# The time step hidden in the width of a moving crystal edge

Dear colleague,

When the Lax-Friedrichs scheme computes the edge between two crystal planes, it turns a kink into a smooth bend. The usual formula for the width of that bend assumes a small time step. For a weak edge that travels along the surface this assumption carries much of the answer, and here I drop it. The example is a model of two vicinal Si planes in KOH.

## Conventions and the result in question

Let $\phi(x,t)$ be the height of the surface above a reference plane, with the solid below it. Etching is described by

$$\phi_t+H(\phi_x)=0,\qquad H(p)=H_0+a\,p+\tfrac12 b\,p^2,\qquad b>0 .$$

So $H''=b$, and $H'(p)=a+bp$ is the speed at which a small change of slope travels along $x$. Far to the left the slope $u=\phi_x$ is $u_L$, far to the right it is $u_R$, and $u_L>u_R$. The edge therefore protrudes from the solid. I write

$$D=u_L-u_R,\qquad \bar u=\tfrac12(u_L+u_R),\qquad s=H'(\bar u)=a+b\bar u ,$$

and take $s>0$.

On a grid of spacing $h$ with time step $\Delta t$, the scheme is

$$\frac{\phi_i^{n+1}-\phi_i^n}{\Delta t}=-H\!\left(\frac{\phi_{i+1}^n-\phi_{i-1}^n}{2h}\right)+\frac{\alpha}{2h}\left(\phi_{i+1}^n-2\phi_i^n+\phi_{i-1}^n\right).$$

The new height must not decrease when an old height is raised. The derivative of $\phi_i^{n+1}$ with respect to $\phi_i^n$ is $1-C$, where $C=\alpha\Delta t/h$. The derivatives with respect to the two neighbours are $(\Delta t/2h)(\alpha\mp H')$. Hence I require $C\le 1$ and $\alpha\ge|H'|$ for all slopes between $u_R$ and $u_L$.

The small-step result is

$$u=\bar u-\frac D2\tanh\!\left(\frac{bD\,\xi}{2\alpha h}\right),\qquad \xi=x-st .$$

I define the width by the slope change divided by its gradient at the middle, $W=D/|u_x(\xi=0)|$. The formula then gives

$$W_0=\frac{4\alpha h}{bD}.$$

The speed $s$ is absent from $W_0$. We shall see that the small time step has removed it.

## Where the assumption enters

First I take out the motion of a plane with the mean slope:

$$\phi=\bar u\,x-H(\bar u)\,t+\psi .$$

Because $H$ is quadratic, $H(\bar u+w)=H(\bar u)+sw+\tfrac12bw^2$ holds without remainder. With $\delta\psi_i=(\psi_{i+1}-\psi_{i-1})/2h$ the scheme becomes

$$\frac{\psi_i^{n+1}-\psi_i^n}{\Delta t}+s\,\delta\psi_i+\frac b2(\delta\psi_i)^2=\frac{\alpha}{2h}\left(\psi_{i+1}-2\psi_i+\psi_{i-1}\right).$$

Now I look for an edge of fixed shape,

$$\psi=f(x-Vt)-mt,\qquad f'\to\pm\tfrac12D\ \text{ for }\ \xi\to\mp\infty .$$

On the two far planes $\psi$ is linear, so that the differences equal the derivatives and the right-hand side vanishes. There the scheme demands

$$Vw+m=sw+\tfrac12bw^2\qquad\text{for } w=\pm\tfrac12D .$$

The two equations give $V=s$ and $m=bD^2/8$. Neither depends on $\Delta t$ or $h$, so the time step leaves the speed of the edge alone.

The assumption enters at the next step. If $\Delta t$ is small, one replaces the time difference by the derivative,

$$\frac{\psi^{n+1}-\psi^n}{\Delta t}\;\to\;\psi_t=-sf'-m .$$

The transport term $+sf'$ from the Hamiltonian cancels $-sf'$. To leading order in the spatial differences there remains

$$\frac b2f'^2-\frac{bD^2}8=\frac{\alpha h}2f'' ,$$

whose solution is the tanh above. The large transport terms have cancelled, and a balance between two small terms sets the width. An error in the time difference must therefore be compared with these small terms.

## The correction

Keep $\Delta t$. In one step the shape moves by $s\Delta t$, and a Taylor expansion gives

$$\frac{f(\xi-s\Delta t)-f(\xi)}{\Delta t}=-sf'+\frac{s^2\Delta t}2f''-\frac{s^3\Delta t^2}6f'''+\dots$$

The second term has the same form as the numerical smoothing. Moved to the right-hand side, it is subtracted from it:

$$\frac b2f'^2-\frac{bD^2}8=\nu f'',\qquad \nu=\frac{\alpha h-s^2\Delta t}2 .$$

To solve this, try $f'=-\tfrac12D\tanh(\kappa\xi)$. The left side is $-\tfrac18bD^2\,\mathrm{sech}^2(\kappa\xi)$ and the right side is $-\tfrac12\nu D\kappa\,\mathrm{sech}^2(\kappa\xi)$. They agree for $\kappa=bD/4\nu$. Therefore

$$u=\bar u-\frac D2\tanh\!\left[\frac{bD\,\xi}{2(\alpha h-s^2\Delta t)}\right],$$

$$W=\frac{4(\alpha h-s^2\Delta t)}{bD}=W_0\,r,\qquad r=1-C\,\frac{s^2}{\alpha^2}.$$

This is the first correction for a finite time step. It narrows the edge by $4s^2\Delta t/bD$, an amount that contains neither $h$ nor $\alpha$. The factor $r$ is positive, since $C\le1$ and $s<H'(u_L)\le\alpha$.

Two consequences follow for the use of the formula.

- **Refining the grid at fixed $C$ does not remove the correction.** Both $W_0$ and $W$ shrink in proportion to $h$, while $r$ stays the same.
- **A weaker edge does not remove it either.** The smallest permitted smoothing is $\alpha=H'(u_L)=s+bD/2$. As $D\to0$ at fixed $s$, the ratio $s/\alpha$ tends to 1 and $r$ tends to $1-C$.

## What the corrected formula still leaves out

The expansion in space and time also produces a term with three derivatives. With it, the equation reads

$$\frac b2f'^2-\frac{bD^2}8=\nu f''-\frac s6\left(h^2-s^2\Delta t^2\right)f''' .$$

In the tails of the tanh profile, $f''$ varies as $e^{\pm k\xi}$ with $k=2\kappa=bD/2\nu$. The ratio of the new term to the one I kept is thus, in magnitude,

$$\rho=\frac{k\,s\,(h^2-s^2\Delta t^2)}{6\nu}.$$

It has opposite signs on the two sides of the edge. At fixed $C$ and $s/\alpha$, the remaining terms are of relative order $(kh)^2$. A higher power of $\Delta t$ comes with a higher derivative, so at leading order in $kh$ the width has no term in $\Delta t^2$. The premises are then a quadratic $H$, a steady edge and a small $kh$.

The last premise limits $C$. Put $\varepsilon=bD/\alpha$, so that $kh=\varepsilon/r$. For the smallest permitted $\alpha$ and $C=1$, one has $s/\alpha=1-\varepsilon/2$ and

$$kh=\frac{\varepsilon}{1-(1-\varepsilon/2)^2}=\frac1{1-\varepsilon/4}.$$

This exceeds 1 however weak the edge is, and the expansion does not apply there.

## The weak edge in the KOH model

Take vicinal planes with slopes 0.08 and 0.06 against the reference plane. They enclose an angle of 1.14 degrees. For the Hamiltonian I assume $a=$ 20 nm/s and $b=$ 100 nm/s. These two are model parameters and not measured etch rates of silicon, so every width below belongs to the model. The constant $H_0$ drops out of the width.

The edge then travels along the surface at $s=$ 27 nm/s. I use the smallest permitted smoothing, $\alpha=H'(u_L)=$ 28 nm/s, a grid spacing of 10 nm and $C=$ 0.5. The time step is 0.179 s.

The small-step formula gives $W_0=$ 560 nm. The correction factor is $r=$ 0.535, and the corrected width is 300 nm. Dropping the assumption therefore takes away a fraction 0.465 of the width. The ratio $\rho$ for the three-derivative term is 0.0615.

## A check on the scheme itself

The tails of the edge can be found without any expansion in $h$ or $\Delta t$. On the left, add to the far plane a small disturbance proportional to $e^{k_L(x-st)}$. On the right, add one proportional to $e^{-k_R(x-st)}$. Inserted in the scheme and linearised, they give

$$e^{-k_Ls\Delta t}=1-\frac{\Delta t}h\left[H'(u_L)\sinh k_Lh-\alpha(\cosh k_Lh-1)\right],$$

$$e^{k_Rs\Delta t}=1+\frac{\Delta t}h\left[H'(u_R)\sinh k_Rh+\alpha(\cosh k_Rh-1)\right].$$

Expanding both for small $kh$, with $H'(u_L)-s=s-H'(u_R)=bD/2$, yields

$$\frac{bD}2=\nu k\mp\frac s6\left(h^2-s^2\Delta t^2\right)k^2+\dots,$$

with the upper sign on the left. The leading term confirms $\nu$, including its dependence on $\Delta t$.

For the tanh profile $W=4/k$. I therefore define a width from the two tails,

$$W_{\rm tail}=2\left(\frac1{k_L}+\frac1{k_R}\right).$$

In this mean the first shifts of $1/k_L$ and $1/k_R$ cancel, because they have opposite signs. The table compares it with the corrected formula, with the two tail equations solved numerically. The grid and $\alpha$ are the same in every row.

| $C$ | $r$ | $W$, corrected formula (nm) | $W_{\rm tail}$, scheme (nm) |
|---|---|---|---|
| 0.1 | 0.907 | 508 | 507 |
| 0.25 | 0.768 | 430 | 429 |
| 0.5 | 0.535 | 300 | 298 |
| 0.75 | 0.303 | 169 | 167 |

The small-step formula would put 560 nm in every row. The tails follow the corrected formula instead, to within 3 percent in all four rows.

The corrected width falls along a straight line as $C$ grows, while the small-step width stays level. Both are plotted for the model edge with slopes 0.08 and 0.06, at fixed $h=$ 10 nm and $\alpha=$ 28 nm/s. The points are the tail widths from the table, and they lie close to the falling line.

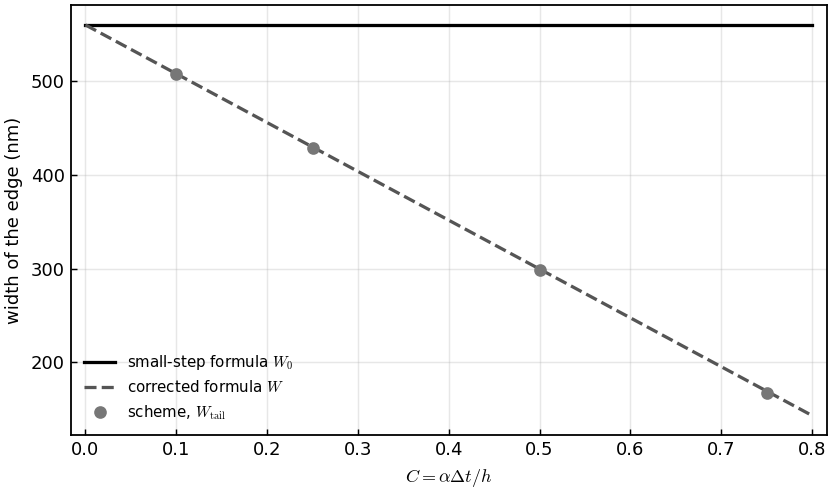

## What it does to the height of the ridge

The width has a counterpart in the height. Extend the two far planes until they meet at $\xi=0$. The computed surface lies below that meeting point by

$$d=\int_0^\infty\frac D2\left[1-\tanh(\kappa\xi)\right]d\xi=\frac{D}{2\kappa}\ln2=\frac{\alpha h-s^2\Delta t}{b}\ln2 .$$

In the model $d$ is 1.04 nm, whereas the small-step formula gives 1.94 nm. Both are properties of the scheme: the solution of the original equation with these two planes keeps its kink, and its $d$ is zero.

## If another facet sets the smoothing

Suppose that a faster facet elsewhere on the same grid forces $\alpha$ to 2 times the value above, an assumed factor. With $h$ and $C$ unchanged, the time step is divided by the same factor. Then $r=$ 0.884, and the corrected width of our edge is 990 nm. The relative correction is smaller than before, but the edge is wider. A value of $r$ near 1 is thus no sign of a sharp edge.

## How to read a computed width

The small-step formula overstates the corrected width by no more than a fraction $\eta$ of $W_0$ if

$$C\le\eta\,\frac{\alpha^2}{s^2}.$$

For $\eta=$ 0.05 the model edge with its original $\alpha$ requires $C\le$ 0.0538, which means a time step of at most 0.0192 s.

Such short steps are not needed to find $W_0$. At fixed $h$ and $\alpha$ the corrected width is linear in $\Delta t$, so two runs suffice:

$$W_0=2\,W(\Delta t/2)-W(\Delta t).$$

With the tail widths for $C=$ 0.5 and $C=$ 0.25 this gives 560 nm, against 560 nm from the small-step formula.

When you compare a computed edge with a measured one, please note $h$, $\alpha$ and $\Delta t$ beside it. In this model a shorter time step at the same $h$ and $\alpha$ makes the edge wider, although the etch law has not changed. For a computed width to be assigned to the etch law, it must first stand clear of $4(\alpha h-s^2\Delta t)/bD$.